# Temperature of maximum stress-voiding rate and its response to changed conditions

## Statement

Let voids grow in a metal line, with no current flowing, at the rate

$$r(T)=C\,(T_0-T)^N\,e^{-Q/kT},\qquad 0<T<T_0 . \tag{1}$$

Here $T$ is the absolute temperature, $T_0$ the stress-free temperature, $Q$ the activation energy, $N$ the stress exponent and $k$ the Boltzmann constant. The premises are that $C$, $Q$ and $N$ are positive and independent of $T$, and that the stress has not yet been relaxed by the voids.

**Position of the peak.** The rate has a single maximum, at

$$T_m=\frac{Q}{2Nk}\left[\sqrt{1+\frac{4NkT_0}{Q}}-1\right]. \tag{2}$$

**Response of the position.** Define the undercooling at the peak, $\Delta=T_0-T_m$, and the ratio $s=T_m/(2T_0-T_m)$, which lies between 0 and 1. Then

$$dT_m=s\,dT_0+s\Delta\,\left(d\ln Q-d\ln N\right). \tag{3}$$

**Response of the height.** At fixed $N$ the peak rate $r_m=r(T_m)$ obeys

$$d\ln r_m=d\ln C-\frac{dQ}{kT_m}+\frac{N}{\Delta}\,dT_0 . \tag{4}$$

## Question

A model aluminium line voids by grain-boundary diffusion, with the assumed parameters $Q$ = 0.5 eV, $N$ = 2 and $T_0$ = 600 K. The line is elastic and is bonded on all sides to an enclosure that imposes its own isotropic thermal strain on it. With expansion coefficients $\alpha$ for the metal and $\alpha_e$ for the enclosure, the elastic strain along every direction is $(\alpha-\alpha_e)(T_0-T)$. In a cubic grain of any orientation this strain produces the hydrostatic tension

$$\sigma=(c_{11}+2c_{12})(\alpha-\alpha_e)(T_0-T). \tag{5}$$

The rate is taken proportional to $\sigma^N e^{-Q/kT}$, which gives (1) with $C\propto(\alpha-\alpha_e)^N$.

The compiled room-temperature values are $c_{11}$ = 106.75 GPa and $c_{12}$ = 60.41 GPa (listed by Blaschke) and $\alpha$ = 23.1 ppm/K (Kaye and Laby). The model treats them as independent of temperature, and its reference state has $\alpha_e=0$. All numbers below are results of this model.

In which direction, and by how much, does the peak move under each of the following changes, made one at a time? The new values are assumed as well.

- **(a)** $Q$ rises to 0.6 eV at fixed $C$.
- **(b)** $N$ rises to 3.
- **(c)** $T_0$ falls to 550 K.
- **(d)** The enclosure expands, with $\alpha_e$ = 3 ppm/K.
- **(e)** The prefactor becomes $CT_*/T$, where the constant $T_*$ is the peak temperature of the reference state.

## Answer by reasoning

In the reference state, (2) gives $T_m$ = 510.3 K. Hence $\Delta$ = 89.7 K, $s$ = 0.740 and $s\Delta$ = 66.4 K, and by (5) the stress at the peak is 472 MPa. The peak lies where the relative gain in mobility per kelvin of heating, $Q/kT^2$, equals the relative loss of driving force, $N/(T_0-T)$.

**(a) Higher activation energy.** The gain in mobility is larger, so the balance moves up toward $T_0$. With a prime marking the new value, (3) predicts a shift $s\Delta\ln(Q'/Q)$ = +12.1 K. By (4) the peak rate is multiplied by about $\exp[-(Q'-Q)/kT_m]$ = 0.103.

**(b) Higher stress exponent.** The driving force is lost faster on heating, so the peak moves down. The predicted shift is $-s\Delta\ln(N'/N)$ = -26.9 K. The dimension of $C$ changes with $N$, so the premises do not fix the ratio of the two peak heights.

**(c) Lower stress-free temperature.** The peak follows $T_0$ downward by the fraction $s$ of the change, a shift of -37.0 K. It falls less than $T_0$ does, so the undercooling shrinks. Stress and mobility at the peak both decrease, and (4) predicts a rate factor $\exp[N(T_0'-T_0)/\Delta]$ = 0.328.

**(d) Expanding enclosure.** The stress is reduced by the same factor at every temperature. This changes $C$, which does not appear in (2), so the peak stays in place. Its height is multiplied by $(1-\alpha_e/\alpha)^N$ = 0.757.

**(e) Prefactor proportional to $1/T$.** The new factor favours low temperatures. It reduces the gain per kelvin to $Q/kT^2-1/T$, which amounts to replacing $Q$ by $Q-kT$ in the balance. To first order $\delta\ln Q=-kT_m/Q$, so the predicted shift is $-s\Delta\,kT_m/Q$ = -5.8 K. The rate at $T_*$ is unchanged, and so to first order is the peak height.

## Answer by calculation

Cases (a) to (d) follow from (1) and (2) with the new parameters. Case (e) follows from (8) below. Shifts and rate factors are relative to the reference state.

| Case | New $T_m$ (K) | Shift, predicted (K) | Shift, calculated (K) | Stress at peak (MPa) | Rate factor, predicted | Rate factor, calculated |
|---|---|---|---|---|---|---|
| (a) | 521.8 | +12.1 | +11.5 | 411 | 0.103 | 0.106 |
| (b) | 480.6 | -26.9 | -29.7 | 628 | not fixed | not fixed |
| (c) | 472.9 | -37.0 | -37.3 | 405 | 0.328 | 0.301 |
| (d) | 510.3 | 0 | 0 | 411 | 0.757 | 0.757 |
| (e) | 504.1 | -5.8 | -6.2 | 504 | 1 | 1.006 |

Every predicted sign is confirmed, and each nonzero predicted shift lies within a tenth of the calculated one. Position and height respond separately: (d) lowers the peak without moving it, whereas (e) moves it while changing its height by less than one percent.

The voiding rate, divided by the reference peak rate, is plotted against temperature for the reference state ($Q$ = 0.5 eV, $N$ = 2, $T_0$ = 600 K) and for each of the five changes; curve (b), whose height the premises do not fix, is scaled to unit height. The peak moves up from $T_m$ = 510.3 K in (a), moves down in (b), (c) and (e), and stays in place in (d). It is lowered most by the higher activation energy, to 0.106 of its reference height.

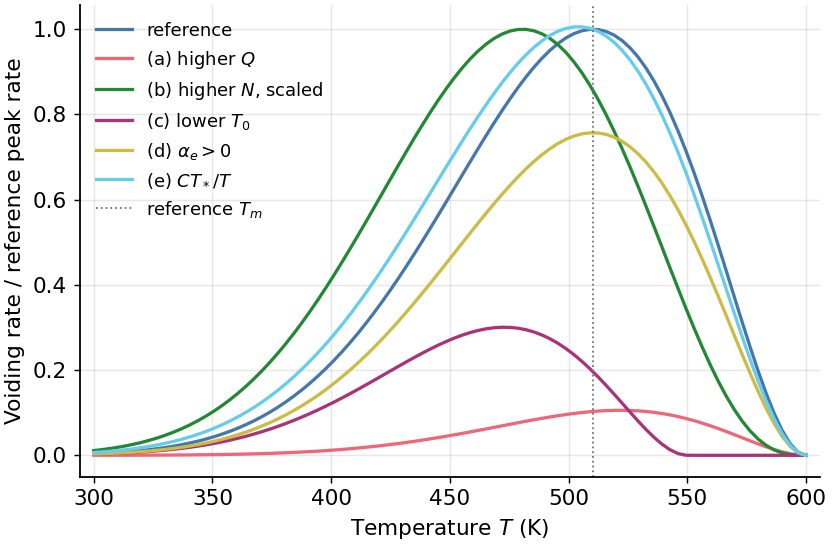

## Proof

### The maximum

Put $\theta=Q/Nk$. The logarithmic slope of (1) is

$$\frac{d\ln r}{dT}=\frac{Q}{kT^2}-\frac{N}{T_0-T}=\frac{N\left[\theta(T_0-T)-T^2\right]}{T^2(T_0-T)} . \tag{6}$$

The middle expression decreases strictly from $+\infty$ to $-\infty$ as $T$ runs from 0 to $T_0$. It therefore has one zero, which is a maximum of $r$ and satisfies

$$T_m^2=\theta\,(T_0-T_m). \tag{7}$$

The positive root is $T_m=\tfrac12\theta\,[\sqrt{1+4T_0/\theta}-1]$, which is (2).

### The responses

Differentiating (7) gives

$$(2T_m+\theta)\,dT_m=\theta\,dT_0+\theta\Delta\,d\ln\theta .$$

Since $\theta=T_m^2/\Delta$,

$$\frac{\theta}{2T_m+\theta}=\frac{T_m}{2T_0-T_m}=s=\frac{1}{\sqrt{1+4T_0/\theta}},$$

where the last form uses (2). With $d\ln\theta=d\ln Q-d\ln N$, this proves (3).

The slope (6) vanishes at the peak, so a displacement of $T_m$ makes no first-order contribution to $\ln r_m$. Differentiating $\ln r$ with respect to $C$, $Q$ and $T_0$ at fixed $T=T_m$ then gives (4).

### The direction of the errors

The slope $\partial T_m/\partial T_0=s$ decreases as $T_0$ grows, so $T_m$ is concave in $T_0$. For changes of $\theta$, write $u=T_m/T_0$, which increases with $\theta$. Then

$$\frac{\partial T_m}{\partial\ln\theta}=T_0\,\frac{u(1-u)}{2-u},\qquad \frac{d}{du}\,\frac{u(1-u)}{2-u}=\frac{u^2-4u+2}{(2-u)^2}.$$

The last expression is negative for $2-\sqrt2<u<1$, so $T_m$ is concave in $\ln\theta$ there. The smallest $u$ reached in (a) and (b) is 0.801, which lies in this range. A concave function lies below its tangent. The prediction therefore overstates the rise in (a) and understates the falls in (b) and (c).

The slope $-1/kT_m$ of $\ln r_m$ against $Q$ increases with $Q$, so the calculated rate factor in (a) exceeds the predicted one. The slope $N/\Delta$ against $T_0$ decreases with $T_0$, because $\partial\Delta/\partial T_0=1-s>0$. The calculated factor in (c) is therefore below the predicted one.

### The changed prefactor

Put $q=Q/k$. Adding $-1/T$ to (6) and setting the sum to zero gives $NT^2=(q-T)(T_0-T)$, that is,

$$(N-1)T^2+(q+T_0)T-qT_0=0 .$$

For $N\ge1$ the left side increases from $-qT_0$ at $T=0$ to $NT_0^2$ at $T=T_0$, and its sign is opposite to that of the slope of the rate. There is again a single maximum, at

$$T_m'=\frac{2qT_0}{q+T_0+\sqrt{(q+T_0)^2+4(N-1)qT_0}} . \tag{8}$$

The new rate equals the old peak rate at $T_*$ and has its maximum elsewhere, so the rate factor in (e) exceeds 1.